Dear Lena,

Take a Co chain of 80 atoms on Pt(997) at 45 K in zero field. How do its correlation length ξ and its free energy respond if you

(a) cool it to 35 K,
(b) apply 1 T along the axis of the moments,
(c) reverse the sign of the exchange, or
(d) cut the chain to 40 atoms?

Each change starts from the same baseline, with everything else held fixed.

THE MODEL

Let each atom carry a two-state moment s = ±1 along one axis, with energy

E = −J Σ s_j s_{j+1} − mB Σ s_j.

I assume an exchange J = 7.5 meV and a moment m = 4 Bohr magnetons. The numbers below therefore belong to this model; they are not measured properties of Co on Pt. I write γ = J/kT and h = mB/kT, and count ξ in atom spacings.

THE TOOL

Define the transfer matrix W(s,s′) = exp[γ s s′ + h(s + s′)/2]. It is real and symmetric, with eigenvalues λ_i and orthonormal eigenvectors |i⟩. For a ring of N atoms, Z_N = Tr W^N = Σ λ_i^N. All entries of this finite matrix are positive, so by the Perron–Frobenius theorem λ₀ is positive, simple and larger than every other |λ_i|. Hence

F_N/N = −kT ln λ₀ − (kT/N) ln[1 + Σ_{i>0} (λ_i/λ₀)^N],

and f = −kT ln λ₀ remains as N → ∞.

For a quantity A that depends on the state of one atom, ⟨A_0 A_r⟩ = Tr(A W^r A W^(N−r))/Z_N. Let N → ∞ at fixed r. The term i = 0 is ⟨A⟩², and subtracting it leaves

⟨A_0 A_r⟩_c = Σ_{i>0} |⟨0|A|i⟩|² (λ_i/λ₀)^r.

Let λ₁ be the eigenvalue of largest modulus, other than λ₀, that couples to A. If it is nonzero, then 1/ξ = ln(λ₀/|λ₁|), and ξ is finite because |λ₁| < λ₀.

Here there are two eigenvalues:

λ₀ = e^γ (cosh h + S), λ₁ = e^γ (cosh h − S), S = √(sinh²h + e^(−4γ)).

Your chain has two ends, so Z = ⟨u|W^(N−1)|u⟩ with u(s) = e^(hs/2). In zero field λ₀ = 2 cosh γ, λ₁ = 2 sinh γ and u = √2 |0⟩, while s turns |0⟩ into |1⟩ and back. This gives, for every N,

F/N = −kT ln λ₀ + (kT/N) ln cosh γ,
⟨s_j s_{j+r}⟩ = (tanh γ)^r.

The finite open chain thus has the same ξ as the infinite one in zero field. At the baseline ξ = 23.9 spacings and f = −7.58 meV per atom.

(a) COOLING

Reasoning: Cooling raises γ and brings λ₁ closer to λ₀, so ξ grows. In zero field 1/ξ = ln coth γ = 2 artanh e^(−2γ). To first order in e^(−2γ) this gives ξ ≈ e^(2γ)/2, so ξ should grow by the factor exp(2Δγ) = 3.02. The free energy must rise, since −∂f/∂T is the entropy, which is not negative here. The bulk term f cannot rise above −J, because λ₀ > e^γ.

Calculation: The full formula gives ξ = 72.3 spacings, a factor of 3.02. The correlation between the two end atoms, (tanh γ)^(N−1), goes from 0.0368 to 0.335. The bulk free energy f rises by 0.0594 meV per atom.

(b) A FIELD

Reasoning: In zero field, up and down are equivalent, and λ₁ lies below λ₀ through the small element e^(−γ) that joins them. A field separates the two diagonal elements and widens the gap, so ξ shrinks. In formulas, 1/ξ = 2 artanh(S/cosh h) and

(S/cosh h)² = 1 − (1 − e^(−4γ))/cosh²h,

which rises with |h| for γ > 0. The direction of the field along the axis does not matter. To first order in the small quantities h and e^(−2γ) taken together, 1/ξ ≈ 2√(h² + e^(−4γ)). The expected factor is then 1/√(1 + h² e^(4γ)) = 0.330.

The free energy falls, since −∂f/∂B = m⟨s⟩ is positive for B > 0. Because ⟨s⟩ ≤ 1, the fall is at most mB = 0.232 meV per atom.

Calculation: ξ = 7.90 spacings, a factor of 0.330. The free energy f falls by 0.164 meV per atom.

The strength of the correlation drops as well. From ⟨0|s|0⟩ = sinh h/S and s² = 1 it follows that |⟨0|s|1⟩|² = e^(−4γ)/S². This weight was 1 in zero field and is now 0.109.

These field values are for the long chain. In the open chain, W^n u contains |1⟩ relative to |0⟩ with a weight proportional to (λ₁/λ₀)^n, where n counts bonds from the end. After 40 bonds that factor is 0.00634, so look for this ξ in the middle of the chain.

(c) REVERSED EXCHANGE

Reasoning: Flip the definition of s on every second atom. In zero field this turns J into −J and leaves Z of the open chain unchanged. The free energy, including its end term, therefore does not respond. Correlations gain a factor (−1)^r, but their envelope stays the same.

Calculation: λ₀ = 2 cosh γ is even in γ and λ₁ = 2 sinh γ is odd. The ratio λ₁/λ₀ goes from 0.959 to −0.959, and with it the correlation of nearest neighbours. Since ξ contains |λ₁|, it stays at 23.9 spacings.

(d) A SHORTER CHAIN

Reasoning: W describes one bond and does not know N. Both ξ and f = −kT ln λ₀ stay put. What changes is the end term (kT/N) ln cosh γ, which doubles when N is halved. The two end atoms also become more strongly correlated, because fewer factors of tanh γ separate them.

Calculation: The end term goes from 0.0612 to 0.122 meV per atom. The end-to-end correlation goes from 0.0368 to 0.196, a factor of 5.32.

A ring would respond differently. Its correction, −(kT/N) ln[1 + (tanh γ)^N], has the opposite sign and goes from −0.00168 to −0.0167 meV per atom. For free energies of your open chains, use the end term.

So, in this model, cooling lengthens ξ, the field shortens it, and neither the sign of J nor the cut changes it. In zero field and for J > 0, to tell a short chain from a short correlation length, record the correlation against r: the cut removes the large distances and leaves the slope of ln⟨s_j s_{j+r}⟩ at −1/ξ.

The correlation falls along a straight line on the logarithmic scale, more steeply at 45 K than at 35 K. Plotted is ⟨s_j s_{j+r}⟩ in the chain of 80 atoms in zero field, with J = 7.5 meV at both temperatures. The vertical line marks r = 39, the largest distance left after the cut to 40 atoms; up to there, the short chain follows the same lines.

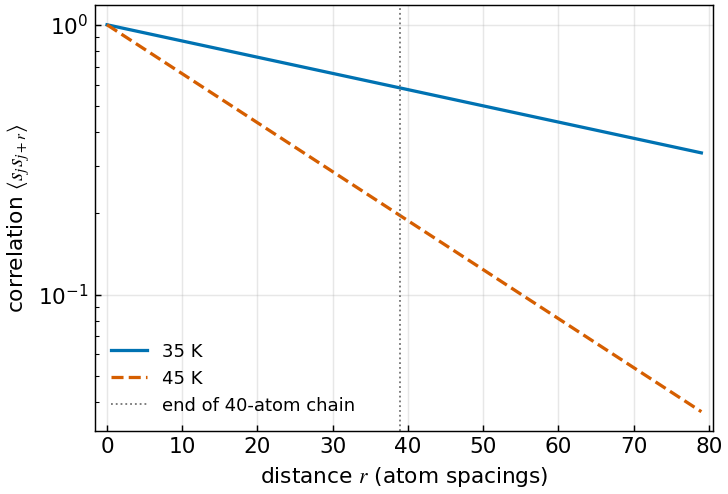

Yours,
Martin